# CHF₃ etch of Si₃N₄ balances without O₂. How does the oxygen demand respond to a change?

## Question

I am working through the atom balance for etching $\mathrm{Si_3N_4}$ in a $\mathrm{CHF_3}$ plasma. If all fluorine leaves as $\mathrm{SiF_4}$ and all nitrogen as $\mathrm{HCN}$, I get

$$\mathrm{Si_3N_4 + 4\,CHF_3 \to 3\,SiF_4 + 4\,HCN},$$

with no carbon left over, so no $\mathrm{O_2}$ is needed to carry carbon away as $\mathrm{CO}$.

Now I change one thing at a time and want to predict how much $\mathrm{O_2}$ the balance requires:

1. The film is silicon-rich, $\mathrm{SiN}_z$ with $z$ = 1.2 instead of $4/3$.
2. The film is nitrogen-rich, with $z$ = 1.4.
3. The gas is $\mathrm{CH_2F_2}$ or $\mathrm{CH_3F}$.
4. The film contains 0.4 hydrogen atoms per silicon atom, at the same N/Si ratio.
5. I add 0.1 molecules of $\mathrm{H_2}$ per molecule of $\mathrm{CHF_3}$.
6. Some of the nitrogen leaves as $\mathrm{N_2}$ instead of $\mathrm{HCN}$.
7. The film is an oxynitride with 0.2 oxygen atoms per silicon atom.

My guess was that less nitrogen in the film means more $\mathrm{O_2}$, and more hydrogen means less. Is that right, and how large are the effects?

## Answer

Half of the guess survives. Less nitrogen raises the demand if nothing replaces it, but in the oxynitride the replacing oxygen reverses the sign. More hydrogen never lowers the demand in your cases 4 and 5: it leaves the demand alone, or raises it if the hydrogen takes fluorine away from silicon.

### The balance behind the result

Take one consumed molecule $\mathrm{CH}_x\mathrm{F}_y$ and a film $\mathrm{SiN}_z$. The premises are:

- all fluorine leaves as $\mathrm{SiF_4}$;
- all nitrogen leaves as $\mathrm{HCN}$;
- the remaining carbon leaves as $\mathrm{CO}$, with its oxygen supplied by $\mathrm{O_2}$;
- the remaining hydrogen leaves as $\mathrm{H_2}$;
- nothing accumulates on the surface.

The amounts follow one after another:

1. The $y$ fluorine atoms remove $y/4$ silicon atoms.
2. These silicon atoms release $zy/4$ nitrogen atoms.
3. The nitrogen takes $zy/4$ carbon atoms and as many hydrogen atoms into $\mathrm{HCN}$.
4. There remain $1-zy/4$ carbon atoms, each of which needs one oxygen atom.

Write $q$ for the number of $\mathrm{O_2}$ molecules required per consumed $\mathrm{CH}_x\mathrm{F}_y$ molecule. Then

$$q=\frac12\left(1-\frac{zy}{4}\right),\qquad n_{\mathrm{H_2}}=\frac12\left(x-\frac{zy}{4}\right).$$

Both amounts must be non-negative, so this product set requires $zy/4\le 1$ and $zy/4\le x$.

For $\mathrm{CHF_3}$ on $\mathrm{Si_3N_4}$ we have $x=1$, $y=3$, $z=4/3$, and therefore $zy/4=1$. Both conditions hold with equality. Carbon and hydrogen are used up together, and $q=0$.

This gives a quick way to reason about every change: **count the carbon atoms that no longer find a partner from the film.** Half that number is the required $\mathrm{O_2}$. Since the starting value is zero, each $q$ below is also the change in $q$.

### 1. Silicon-rich film: demand rises

**Reasoning.** Three fluorine atoms still remove $3/4$ of a silicon atom. That silicon now brings less nitrogen with it, so some carbon finds no partner. The demand must go up.

**Calculation.** With $y=3$,

$$q=\frac12\left(1-\frac{3z}{4}\right)=\frac38\left(\frac43-z\right)\qquad\left(z\le\tfrac43\right).$$

At $z$ = 1.2 this is $q$ = 0.0500. The same number of $\mathrm{H_2}$ molecules is released, because each missing $\mathrm{HCN}$ frees one carbon atom and one hydrogen atom.

As a flow: let the plasma consume 20 sccm of $\mathrm{CHF_3}$. The unit sccm counts molecules per time, so flow ratios equal molecule ratios. The balance then requires 1 sccm of $\mathrm{O_2}$ to be consumed. If the feed stays free of oxygen and the other products keep their amounts, 0.100 carbon atoms per consumed $\mathrm{CHF_3}$ molecule have no exit and stay behind.

### 2. Nitrogen-rich film: demand stays at zero

**Reasoning.** Now there is more nitrogen than carbon. All the carbon can already leave as $\mathrm{HCN}$, so there is nothing for $\mathrm{O_2}$ to do. The demand cannot fall below zero, but the original product set can no longer carry off all the nitrogen.

**Calculation.** Putting $z$ = 1.4 into the formula gives −0.0250. The negative sign reports a shortage of carbon, and the condition $zy/4\le1$ is violated. To close the balance, add a premise: nitrogen that finds no carbon leaves as $\mathrm{N_2}$. One $\mathrm{HCN}$ then forms per $\mathrm{CHF_3}$, and

$$q=0,\qquad n_{\mathrm{N_2}}=\frac12\left(\frac{3z}{4}-1\right)\qquad\left(z\ge\tfrac43\right).$$

The result is 0.0250 molecules of $\mathrm{N_2}$ per $\mathrm{CHF_3}$.

The response to $z$ is therefore one-sided. Its slope is $-3/8$ below $z=4/3$ and zero above. Your starting point sits at the kink.

The change of product set at $z=4/3$ joins the silicon-rich and nitrogen-rich balances, plotted here as the required $\mathrm{O_2}$ and the released $\mathrm{N_2}$ per consumed $\mathrm{CHF_3}$, for a film of silicon and nitrogen only. The $\mathrm{O_2}$ demand falls linearly to zero at $\mathrm{Si_3N_4}$ and stays there, while the release of $\mathrm{N_2}$ starts at the same point and rises equally steeply.

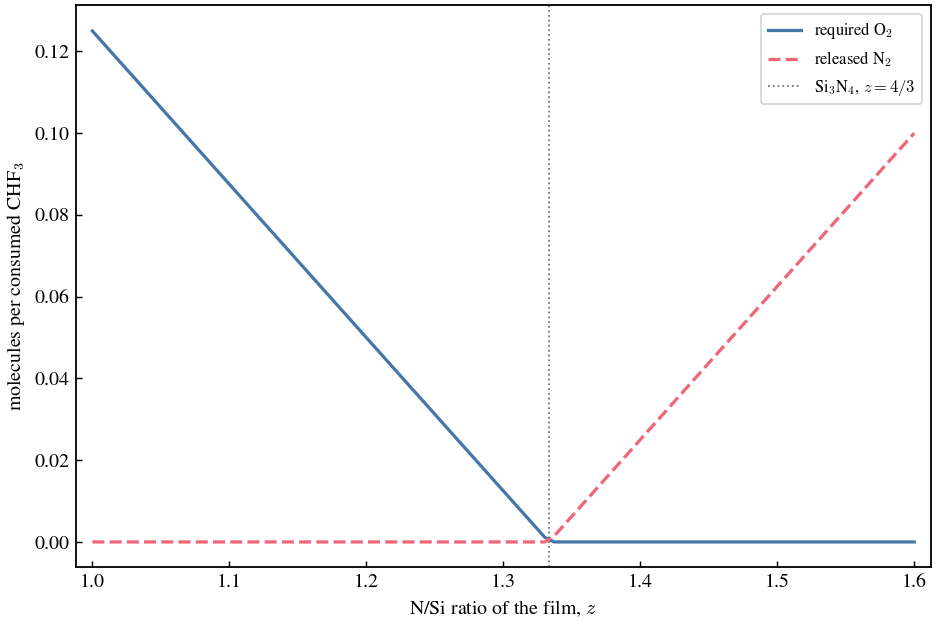

### 3. Another gas: demand rises, and the basis matters

**Reasoning.** Each molecule still brings one carbon atom, but fewer fluorine atoms. Less fluorine removes less silicon, which releases less nitrogen, which leaves more carbon without a partner. The demand rises from $\mathrm{CHF_3}$ to $\mathrm{CH_2F_2}$ to $\mathrm{CH_3F}$. The extra hydrogen in the molecule does not enter $q$; it leaves as $\mathrm{H_2}$.

**Calculation.** For $z=4/3$ the formula becomes

$$q=\frac12\left(1-\frac y3\right).$$

This gives $q=1/6$ for $\mathrm{CH_2F_2}$ and $q=1/3$ for $\mathrm{CH_3F}$. The full equations are

$$\mathrm{Si_3N_4+6\,CH_2F_2+O_2\to3\,SiF_4+4\,HCN+2\,CO+4\,H_2},$$

$$\mathrm{Si_3N_4+12\,CH_3F+4\,O_2\to3\,SiF_4+4\,HCN+8\,CO+16\,H_2}.$$

Per gas molecule, the second demand is twice the first. Per removed silicon atom, the comparison changes. Dividing by $y/4$ gives

$$\frac{q}{y/4}=\frac2y-\frac z2,$$

which is $1/3$ for $\mathrm{CH_2F_2}$ and $4/3$ for $\mathrm{CH_3F}$, a ratio of four. The additional factor of two arises because $\mathrm{CH_3F}$ needs twice as many molecules to deliver the same fluorine.

To remove silicon at the rate set by 20 sccm of consumed $\mathrm{CHF_3}$, the consumption must be:

| Gas | Consumed gas (sccm) | Consumed O₂ (sccm) |
|---|---|---|
| CHF₃ | 20 | 0 |
| CH₂F₂ | 30 | 5 |
| CH₃F | 60 | 20 |

### 4. Hydrogen in the film: no change

**Reasoning.** The N/Si ratio is unchanged, so the nitrogen still meets all the carbon. The film's hydrogen is surplus. It has no role in the carbon count as long as all fluorine still leaves as $\mathrm{SiF_4}$.

**Calculation.** Let the film contain $h$ hydrogen atoms per silicon atom. The $3/4$ of a silicon atom removed per $\mathrm{CHF_3}$ releases $3h/4$ hydrogen atoms, hence

$$q=0,\qquad n_{\mathrm{H_2}}=\frac{3h}{8}.$$

For $h$ = 0.4 this means 0.150 molecules of $\mathrm{H_2}$ per $\mathrm{CHF_3}$, and no $\mathrm{O_2}$.

### 5. Hydrogen in the feed: no change, or a rise

**Reasoning.** If the added $\mathrm{H_2}$ leaves as $\mathrm{H_2}$, nothing happens to the balance. Suppose instead that hydrogen not needed for $\mathrm{HCN}$ leaves as $\mathrm{HF}$. This replaces the premise that all fluorine leaves as $\mathrm{SiF_4}$. Fluorine lost to $\mathrm{HF}$ removes no silicon, so less nitrogen is released and carbon is left over. Adding hydrogen then *raises* the oxygen demand.

**Calculation.** Add $\theta$ molecules of $\mathrm{H_2}$ per $\mathrm{CHF_3}$ and let $p$ molecules of $\mathrm{HF}$ form. The remaining $3-p$ fluorine atoms remove $(3-p)/4$ silicon atoms, which release

$$b=\frac43\cdot\frac{3-p}{4}=1-\frac p3$$

nitrogen atoms, all leaving as $\mathrm{HCN}$. The hydrogen balance is

$$1+2\theta=b+p=1+\frac{2p}{3},$$

so $p=3\theta$. Hence

$$b=1-\theta,\qquad q=\frac{1-b}{2}=\frac\theta2\qquad(0\le\theta\le1).$$

One added $\mathrm{H_2}$ thus produces three $\mathrm{HF}$, not two. The third hydrogen atom is one that would have left in $\mathrm{HCN}$.

For $\theta$ = 0.1 the demand is $q$ = 0.0500. At the same time the silicon removed per $\mathrm{CHF_3}$ drops from $3/4$ to $3(1-\theta)/4$, here 0.675.

The end point $\theta=1$ provides a check by hand:

$$\mathrm{CHF_3+H_2+\tfrac12\,O_2\to3\,HF+CO}.$$

All fluorine is bound to hydrogen, no nitride is removed, and the single carbon atom needs half an $\mathrm{O_2}$.

### 6. Some nitrogen leaves as N₂: demand rises

**Reasoning.** Nitrogen atoms that pair with each other do not carry carbon away. Each one leaves a carbon atom behind, and also a hydrogen atom. The film and the gas are unchanged, yet the demand goes up.

**Calculation.** Let a fraction $\beta$ of the nitrogen atoms leave as $\mathrm{N_2}$. One nitrogen atom is released per $\mathrm{CHF_3}$, so $1-\beta$ molecules of $\mathrm{HCN}$ form and $\beta$ carbon atoms remain:

$$q=\frac\beta2,\qquad n_{\mathrm{N_2}}=\frac\beta2,\qquad n_{\mathrm{H_2}}=\frac\beta2.$$

For an assumed fraction $\beta$ = 0.1 this gives $q$ = 0.0500. If all nitrogen leaves as $\mathrm{N_2}$, then $q=1/2$:

$$\mathrm{Si_3N_4+4\,CHF_3+2\,O_2\to3\,SiF_4+4\,CO+2\,N_2+2\,H_2}.$$

### 7. Oxynitride: the film supplies more oxygen than the carbon needs

**Reasoning.** Here nitrogen is not merely missing; oxygen takes its place. With silicon counted as four-valent, nitrogen as three-valent and oxygen as two-valent, three oxygen atoms replace two nitrogen atoms. Each of these atoms can carry away one carbon atom, the nitrogen as $\mathrm{HCN}$ and the oxygen as $\mathrm{CO}$. Two carriers are lost and three gained, so the film ends up with a surplus.

**Calculation.** For a film $\mathrm{SiN}_z\mathrm{O}_w$, the $3/4$ of a silicon atom removed per $\mathrm{CHF_3}$ brings $3z/4$ nitrogen and $3w/4$ oxygen atoms. The oxygen that must come from the feed is

$$q=\frac12\left[1-\frac34(z+w)\right].$$

What counts is the total number of nitrogen and oxygen atoms per silicon atom. The valence condition $3z+2w=4$ gives $z=(4-2w)/3$, and then

$$q=-\frac w8.$$

For $w$ = 0.2 the value is −0.0250. A negative $q$ now has a direct meaning: the feed needs no $\mathrm{O_2}$, and the film releases surplus oxygen equivalent to $w/8$ molecules of $\mathrm{O_2}$ per $\mathrm{CHF_3}$. This surplus could carry away $w/4$ further carbon atoms as $\mathrm{CO}$, here 0.0500 per $\mathrm{CHF_3}$.

Compare this with case 1. Both films have less nitrogen than $\mathrm{Si_3N_4}$, but $z+w$ falls below $4/3$ in the silicon-rich nitride and rises above it in the oxynitride. That is why the signs differ.

### Summary

All values are per consumed gas molecule. The last column gives the $\mathrm{O_2}$ that the feed must supply, so a surplus counts as zero.

| Change | Effect on carbon | Required O₂ |
|---|---|---|
| Silicon-rich, $z$ = 1.2 | too few N atoms | 0.0500 |
| Nitrogen-rich, $z$ = 1.4 | all C leaves as HCN | 0 |
| CH₂F₂ | less N released per C | 1/6 |
| CH₃F | still less N per C | 1/3 |
| H in film | none | 0 |
| H₂ added, leaves as H₂ | none | 0 |
| H₂ added, forms HF, $\theta$ = 0.1 | less film removed, less N | 0.0500 |
| Part of N leaves as N₂, $\beta$ = 0.1 | less C leaves as HCN | 0.0500 |
| Oxynitride, $w$ = 0.2 | film O exceeds leftover C | 0 |

So do not ask first whether a change adds hydrogen or removes nitrogen. Ask how many atoms able to carry carbon the film releases for each carbon atom the gas brings, not counting nitrogen that leaves as $\mathrm{N_2}$. In your starting case that number is one. If it falls below one, the feed must supply oxygen; if it stays at one or rises, the required $\mathrm{O_2}$ is zero.